# Monomer release by unzipping, limited by chain length

**Student:** An active end on poly(2-methyl-1-pentene sulfone) unzips until it stops. If stopping has probability $1/Z$ per step, the release is about $Z$ monomers per active end. Why should the chain length enter?

**Lecturer:** Because a chain of $n$ repeat units cannot release more than $n$ of them. The release is the smaller of two random numbers: the units the chain has, and the steps the active end would make on an endless chain. To average that, we need premises.

1. The chain alternates 2-methyl-1-pentene and sulfur dioxide. One repeat unit is one of each, and one unzipping step releases one repeat unit. "Monomer release" counts repeat units, so each count stands for two molecules.
2. The chain lengths $n=1,2,3,\dots$ follow the most probable distribution with number-average length $N>1$:
$$P(n)=(1-p)\,p^{\,n-1},\qquad p=1-\frac1N .$$
3. Each chain carries one active end, which starts at a chain terminus.
4. Before each step, the first included, the active end stops for good with probability $1/Z$, where $Z>1$ is finite. It takes the step with probability $q=1-1/Z$. The draws are independent of each other and of $n$.
5. Released units do not add back, and an active end does not move to another chain.

**Student:** You call $N$ the mean, but the formula has $p$ in it. Show me that they match.

**Lecturer:** I'll use a tool that we need again. For a random whole number $X\ge 0$, write $X$ as a sum of ones, with one for each $k\ge1$ that satisfies $k\le X$. Taking the mean term by term, which is allowed because no term is negative, gives
$$\langle X\rangle=\sum_{k=1}^{\infty}\Pr(X\ge k).$$
For the chain length, the geometric series gives
$$\Pr(n\ge k)=\sum_{n=k}^{\infty}(1-p)p^{\,n-1}=p^{\,k-1}.$$
Hence
$$\langle n\rangle=\sum_{k=1}^{\infty}p^{\,k-1}=\frac{1}{1-p}=N .$$

## The mean release

**Student:** Fine. Now the release. Do I have to treat separately the chains that run out and the ends that stop early?

**Lecturer:** The same tool handles both. Let $M$ be the number of units released from one chain. The event $M\ge k$ requires two things: the chain has at least $k$ units, and the first $k$ draws all allow a step. Together they are also sufficient. By independence,
$$\Pr(M\ge k)=p^{\,k-1}q^{\,k},\qquad k\ge1 .$$

**Student:** The exponents differ. Is that a slip?

**Lecturer:** No. Every chain has a first unit, so its presence costs no factor $p$. The first step does need a successful draw, so it costs a factor $q$. Now sum:
$$\langle M\rangle=\sum_{k=1}^{\infty}p^{\,k-1}q^{\,k}=q\sum_{k=1}^{\infty}(pq)^{k-1}=\frac{q}{1-pq}.$$
The series converges because $0<pq<1$. Insert $p$ and $q$:
$$1-pq=1-\Big(1-\frac1N\Big)\Big(1-\frac1Z\Big)=\frac1N+\frac1Z-\frac1{NZ}.$$
The result is
$$\boxed{\;\langle M\rangle=\frac{1-\dfrac1Z}{\dfrac1N+\dfrac1Z-\dfrac1{NZ}}=\frac{N(Z-1)}{N+Z-1}\;}$$
The second form follows on multiplying numerator and denominator by $NZ$.

**Student:** I can't see from that which length wins.

**Lecturer:** Take the reciprocal:
$$\frac1{\langle M\rangle}=\frac{N+(Z-1)}{N(Z-1)}=\frac1N+\frac1{Z-1}.$$
The two limits add as reciprocals. Both terms are positive, so $\langle M\rangle$ lies below $N$ and below $Z-1$. For $Z\to\infty$ at fixed $N$ it tends to $N$: the chains run out. For $N\to\infty$ at fixed $Z$ it tends to $Z-1$: the active ends stop.

**Student:** I said $Z$ at the start, and you get $Z-1$. Who is right?

**Lecturer:** That depends on the convention in premise 4. On an endless chain, $Z$ is the mean number of draws, including the last one, which stops the end and releases nothing. If the first step were certain and the draws began before the second, then $\Pr(M\ge k)$ would be $(pq)^{k-1}$. The mean would be $1/(1-pq)=NZ/(N+Z-1)$, and its endless-chain limit would be $Z$. With premise 4 as stated, the limit is $Z-1$.

## The short formula

**Student:** Then may I use $NZ/(N+Z)$ and forget the ones?

**Lecturer:** Compute what you forget:
$$\frac{NZ}{N+Z}-\frac{N(Z-1)}{N+Z-1}
=N\,\frac{Z(N+Z-1)-(Z-1)(N+Z)}{(N+Z)(N+Z-1)}
=\frac{N^2}{(N+Z)(N+Z-1)}.$$
In the middle numerator everything cancels except $N$. Since $Z>1$, both factors in the last denominator exceed $N$. The short formula is therefore too high by less than one repeat unit.

**Student:** Less than one unit could still be a lot if the release is small.

**Lecturer:** So divide by $\langle M\rangle$. The relative excess is
$$\frac{N}{(N+Z)(Z-1)}<\frac1{Z-1}.$$
It tends to zero as $Z$ grows, whatever $N$ is. For long $N$ and long $Z$ we may therefore write
$$\langle M\rangle\approx\frac{NZ}{N+Z}.$$

## Why the spread of lengths matters

**Student:** Why bother with a distribution? I could give every chain the length $N$.

**Lecturer:** You would get a different number. For a chain of fixed length $n$, the probability of at least $k$ releases is $q^k$ for $k\le n$ and zero beyond. So
$$\langle M\rangle_n=\sum_{k=1}^{n}q^{\,k}=\frac{q(1-q^{\,n})}{1-q}=(Z-1)\left[1-\Big(1-\frac1Z\Big)^{n}\right].$$
Here I used $q/(1-q)=Z-1$. Now average over $P(n)$. The function $q^{\,n}$ is strictly convex in $n$, so Jensen's inequality gives $\langle q^{\,n}\rangle>q^{\,N}$ for a distribution with spread. The bracket, averaged, is then smaller than its value at $n=N$. Chains of one common length $N$, with $N$ a whole number, release more on average than a most probable distribution with the same mean.

**Student:** Does averaging that expression give back your boxed result?

**Lecturer:** Yes. We have
$$\langle q^{\,n}\rangle=\sum_{n=1}^{\infty}(1-p)p^{\,n-1}q^{\,n}=\frac{(1-p)q}{1-pq},$$
and therefore
$$\frac{q}{1-q}\big(1-\langle q^{\,n}\rangle\big)=\frac{q}{1-q}\cdot\frac{1-pq-q+pq}{1-pq}=\frac{q}{1-pq}.$$

## What remains in the film

**Student:** After unzipping, the chains that are left must be shorter on average. They have all lost units.

**Lecturer:** Not all: some active ends stop at the first draw. And some chains vanish. A chain of $n$ units is consumed if $n$ draws in a row succeed, so the consumed fraction of chains is the average we just found:
$$f=\langle q^{\,n}\rangle=\frac{(1-p)q}{1-pq}=\frac{\langle M\rangle}{N}=\frac{Z-1}{N+Z-1}.$$
The ratio $\langle M\rangle/N$ is also the fraction of all repeat units released. The two fractions are equal.

**Student:** So the survivors' mean length is the remaining units divided by the remaining chains?

**Lecturer:** Exactly that division. Per starting chain, $N-\langle M\rangle=N(1-f)$ units remain, on $1-f$ chains. The mean length of the survivors is $N$.

**Student:** That can't be right. Every survivor is at most as long as it was.

**Lecturer:** Both statements hold, because short chains are more likely to be consumed, and their removal raises the mean. Let's check the whole distribution. A chain survives with $r\ge1$ units if it had $k+r$ units, made $k$ steps and then stopped. Sum over $k$:
$$\sum_{k=0}^{\infty}(1-p)p^{\,k+r-1}\,q^{\,k}(1-q)=\frac{1-q}{1-pq}\,(1-p)p^{\,r-1}.$$
The prefactor equals $1-f$. Divide by it, and the survivors have the original most probable distribution.

## Starting from a cut inside the chain

**Student:** My last objection is to premise 3. Suppose exposure cuts a chain somewhere in the middle. Then the active end sits on a fragment, not on a whole chain.

**Lecturer:** Replace premise 3 by this: one bond between neighbouring repeat units is cut, chosen uniformly among all such bonds in the population, and the fragment to its right becomes active. A chain offers one bond with $m\ge1$ units to the right if $n\ge m+1$, and none otherwise. The mean number of such bonds per chain is $\Pr(n\ge m+1)=p^{\,m}$. Summed over $m$, this gives $p/(1-p)$ bonds per chain. The fragment length therefore has the probability
$$\frac{p^{\,m}}{p/(1-p)}=(1-p)\,p^{\,m-1}.$$

**Student:** That's the distribution we started with.

**Lecturer:** Yes, with the same mean $N$. Long chains are cut more often, and the cut shortens them; for this distribution the two effects cancel. The boxed formula then gives the mean release per cut. If the left fragment also unzips under premises 4 and 5, symmetry gives it the same mean, and the release per cut is $2\langle M\rangle$.

## Numerical illustration

**Student:** Put in numbers for a self-developing film.

**Lecturer:** We take a model film with the repeat unit of poly(2-methyl-1-pentene sulfone) and return to premise 3, with one active end at the terminus of each chain. I assume a mean length $N=$ 800 and a stopping parameter $Z=$ 400. The film is 120 nm thick. Two further premises describe self-development: all released molecules leave the film, and the film keeps its area, with a volume proportional to the number of repeat units that remain.

The mean release per chain is
$$\langle M\rangle=\frac{N(Z-1)}{N+Z-1},$$
which gives 266.2 repeat units, or 532.4 molecules, half of them 2-methyl-1-pentene and half sulfur dioxide.

**Student:** And the two shortcuts I wanted?

**Lecturer:** Here they are beside the result:

| Calculation | Repeat units released per chain |
|---|---|
| Most probable distribution, boxed formula | 266.2 |
| Short formula $NZ/(N+Z)$ | 266.7 |
| All chains of length $N$ | 345.1 |
| Endless chains, $Z-1$ | 399 |

The short formula is high by 0.44 of a repeat unit. Ignoring the spread of lengths gives a release too high by a factor of 1.30, and ignoring chain length altogether gives one too high by a factor of 1.50.

The mean release bends over from the limit $N$ for short chains to the limit $Z-1$ for long ones, and where the two limits meet, at $N=Z-1=$ 399, the boxed formula gives only half of either. Chains of one common length release more at every $N$ shown, but they too stay below both limits. Both releases are plotted against the mean chain length on logarithmic axes, with $Z=$ 400 held fixed.

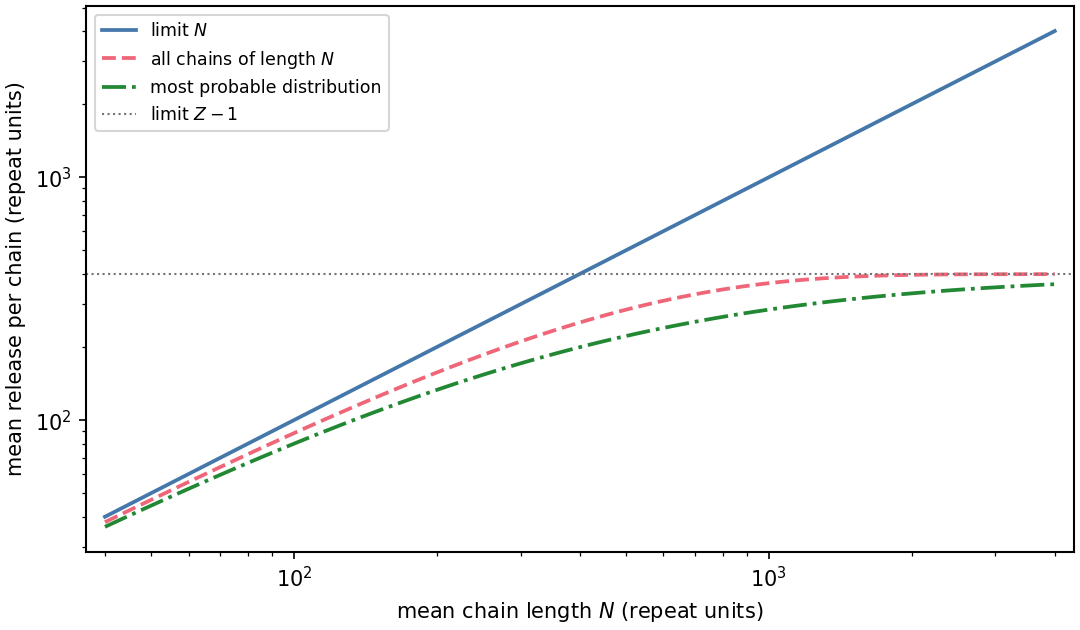

**Student:** How much thickness does the film lose?

**Lecturer:** The released fraction is $f=\langle M\rangle/N=$ 0.333. With the volume premise, the loss is $f$ times the initial thickness, or 39.9 nm, and 80.1 nm remain. In this model the remaining chains still have a mean length of 800 repeat units.